# Smearing of a pressure threshold by random contact pressure

## Problem

A SiO₂ film is polished with a ceria slurry that contains a pressure-sensitive additive. In the model treated here, the additive enters through a threshold $p_t$ in the local removal law:

$$
r(p)=\begin{cases}kV\,(p-p_t), & p>p_t,\\[2pt] 0, & p\le p_t.\end{cases}
$$

Here $r$ is the thickness removed per unit time, $p$ the local contact pressure, $V$ the sliding speed and $k$ a removal coefficient. The local pressure varies randomly over the film area, with the exponential probability density

$$
f(p)=\frac{1}{P}\,e^{-p/P},\qquad p\ge 0 .
$$

The mean $P$ is the load divided by the whole film area, and $f(p)\,dp$ is the fraction of that area with local pressure between $p$ and $p+dp$. The quantities $k$, $V$ and $p_t$ are the same at all points and do not depend on $P$.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Sliding speed | $V$ | 1 m/s | given |
| Removal coefficient | $k$ | 2 × 10⁻¹³ Pa⁻¹ | assumed |
| Local threshold | $p_t$ | 20 kPa | assumed |
| Lower mean pressure | $P_A$ | 10 kPa | given |
| Higher mean pressure | $P_B$ | 40 kPa | given |
| Mean thickness to remove | $d$ | 120 nm | given |
| Polishing time | $t$ | 60 s | given |

Since $k$ and $p_t$ are assumed, the numerical results belong to this model system.

1. Find the area-averaged removal rate $R(P)$.
2. Evaluate it at $P_A$ and $P_B$, and compare it with the rate $r(P)$ obtained by putting the mean pressure into the local law.
3. Find the constant mean pressure that removes the mean thickness $d$ in the time $t$.
4. Decide whether $R(P)$ has a sharp threshold, meaning a pressure $P_c>0$ below which the rate is zero and above which it is positive. Find where the tangent to $R(P)$ at $P_B$ reaches zero rate.

## Results

The average rate is

$$
\boxed{R(P)=kVP\,e^{-p_t/P}}
$$

It is positive for every $P>0$, so there is no sharp macroscopic threshold. The mean pressure that gives a prescribed rate $R>0$ is

$$
P=\frac{p_t}{W(kVp_t/R)},
$$

where $W$ is the principal branch of the Lambert function, defined by $W(z)\,e^{W(z)}=z$. The tangent at mean pressure $P$ reaches zero rate at

$$
P_0=\frac{P\,p_t}{P+p_t}.
$$

For the data above:

| Quantity | Value |
|---|---|
| $R(P_A)$ | 0.271 nm/s |
| $R(P_B)$ | 4.85 nm/s |
| Mean pressure for $d$ in time $t$ | 23.5 kPa |
| Tangent intercept $P_0$ at $P_B$ | 13.3 kPa |

## Solution

### 1. Average rate

Points with $p\le p_t$ contribute nothing, so the area average is

$$
R(P)=\int_0^\infty r(p)f(p)\,dp
=\frac{kV}{P}\int_{p_t}^{\infty}(p-p_t)\,e^{-p/P}\,dp .
$$

Substitute $u=p-p_t$:

$$
R(P)=kV\,e^{-p_t/P}\,\frac1P\int_0^\infty u\,e^{-u/P}\,du .
$$

The remaining integral equals $P^2$, which gives $R=kVP\,e^{-p_t/P}$.

The two pressure-dependent factors have separate meanings. The fraction of the area above threshold is

$$
\phi(P)=\int_{p_t}^{\infty}f(p)\,dp=e^{-p_t/P}.
$$

On this active area, the mean excess pressure $p-p_t$ is $P$. The average rate is therefore $kV$ times the active fraction times the mean excess.

The exponent is a ratio of pressures and has no unit. The prefactor has the unit Pa⁻¹ · (m/s) · Pa = m/s, as a removal rate requires.

### 2. Rates at the two mean pressures

The common factor is

$kV$ = (2 × 10⁻¹³ Pa⁻¹)(1 m/s) = 0.200 nm s⁻¹ kPa⁻¹.

**At $P_A$.** The active fraction is $\phi(P_A)$ = exp(−20 kPa / 10 kPa) = 0.135. Hence

$R(P_A)$ = (0.200 nm s⁻¹ kPa⁻¹)(10 kPa)(0.135) = 0.271 nm/s.

The mean pressure lies below $p_t$, so $r(P_A)=0$. The average rate is nevertheless positive, because part of the area carries a local pressure above $p_t$.

**At $P_B$.** The active fraction is $\phi(P_B)$ = exp(−20 kPa / 40 kPa) = 0.607. Hence

$R(P_B)$ = (0.200 nm s⁻¹ kPa⁻¹)(40 kPa)(0.607) = 4.85 nm/s.

The local law at the mean pressure gives

$r(P_B)$ = (0.200 nm s⁻¹ kPa⁻¹)(40 kPa − 20 kPa) = 4 nm/s,

which is lower than the average rate.

Between $P_A$ and $P_B$ the mean pressure rises by a factor of 4, while the average rate rises by

$$
\frac{R(P_B)}{R(P_A)}=\frac{P_B}{P_A}\exp\!\left(\frac{p_t}{P_A}-\frac{p_t}{P_B}\right),
$$

which is a factor of 17.9. The threshold thus still makes the rate grow faster than in proportion to pressure.

### 3. Mean pressure for the required removal

At constant $P$ the mean thickness removed is $Rt$. The required rate is

$R=d/t$ = 120 nm / 60 s = 2 nm/s.

Set $x=p_t/P$. The rate formula becomes

$$
R=kVp_t\,\frac{e^{-x}}{x}
\quad\Longrightarrow\quad
x\,e^x=\frac{kVp_t}{R}.
$$

For $x>0$ the left side increases from zero without bound, so there is one positive solution, $x=W(kVp_t/R)$. The argument is

$kVp_t/R$ = (4 nm/s) / (2 nm/s) = 2.

This gives $x$ = 0.853, and therefore

$P=p_t/x$ = 20 kPa / 0.853 = 23.5 kPa.

Setting $r(P)=R$ instead would give $P=p_t+R/(kV)$ = 30 kPa. The random pressure distribution lowers the mean pressure needed for this removal.

### 4. Threshold and tangent

For every $P>0$, both $P$ and $e^{-p_t/P}$ are positive, so $R(P)>0$. A pressure $P_c>0$ with zero rate below it cannot exist.

The first two derivatives show what replaces the threshold:

$$
\frac{dR}{dP}=kV\left(1+\frac{p_t}{P}\right)e^{-p_t/P},
\qquad
\frac{d^2R}{dP^2}=kV\,\frac{p_t^2}{P^3}\,e^{-p_t/P}.
$$

Both are positive. The slope rises continuously from zero as $P\to0^+$ to $kV$ as $P\to\infty$. The local law, by contrast, has a slope that jumps from zero to $kV$ at $p=p_t$.

What does averaging over the random contact pressure make of the kink in the local law? The plot compares $R(P)$ with the local law evaluated at the mean pressure, $r(P)$, for $kV$ = 0.200 nm s⁻¹ kPa⁻¹ and $p_t$ = 20 kPa. The kink at $p_t$ becomes a smooth rise that begins below $p_t$, and the average rate stays above the local law, with a gap that narrows as the pressure increases beyond $p_t$.

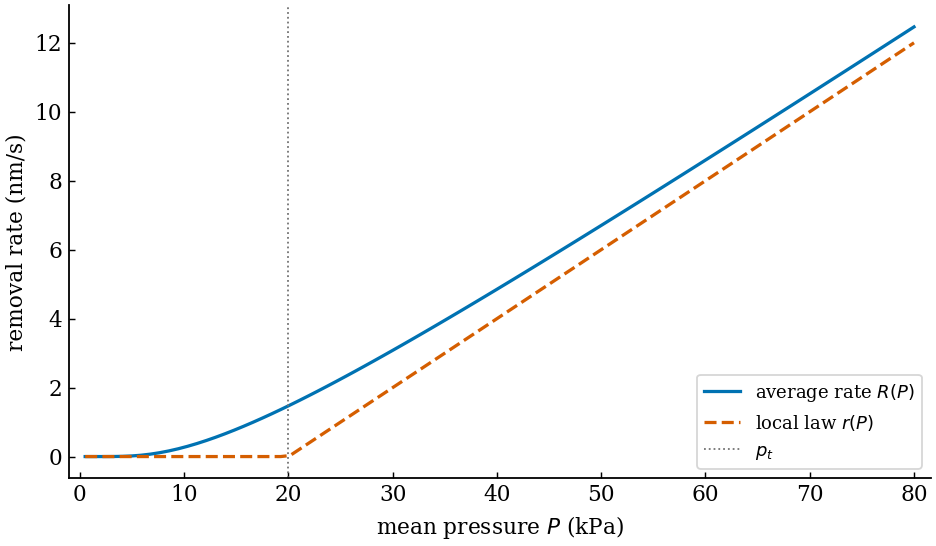

The tangent at $P$ reaches zero rate at

$$
P_0=P-\frac{R}{dR/dP}
=P-\frac{P}{1+p_t/P}
=\frac{P\,p_t}{P+p_t}.
$$

At $P_B$ this is

$P_0$ = (40 kPa)(20 kPa) / (40 kPa + 20 kPa) = 13.3 kPa.

This intercept is not a threshold: it depends on the pressure at which the tangent is drawn, and $R(P_0)$ is positive. It lies below $p_t$ for every finite $P$ and tends to $p_t$ as $P\to\infty$.

The same limit follows from expanding the exponential at large $P$:

$$
R(P)=kV\left[P-p_t+\frac{p_t^2}{2P}+O(P^{-2})\right].
$$

The average rate therefore approaches the line $kV(P-p_t)$ from above. The local threshold survives as the zero-rate intercept of this asymptote, although the average rate itself has no threshold there.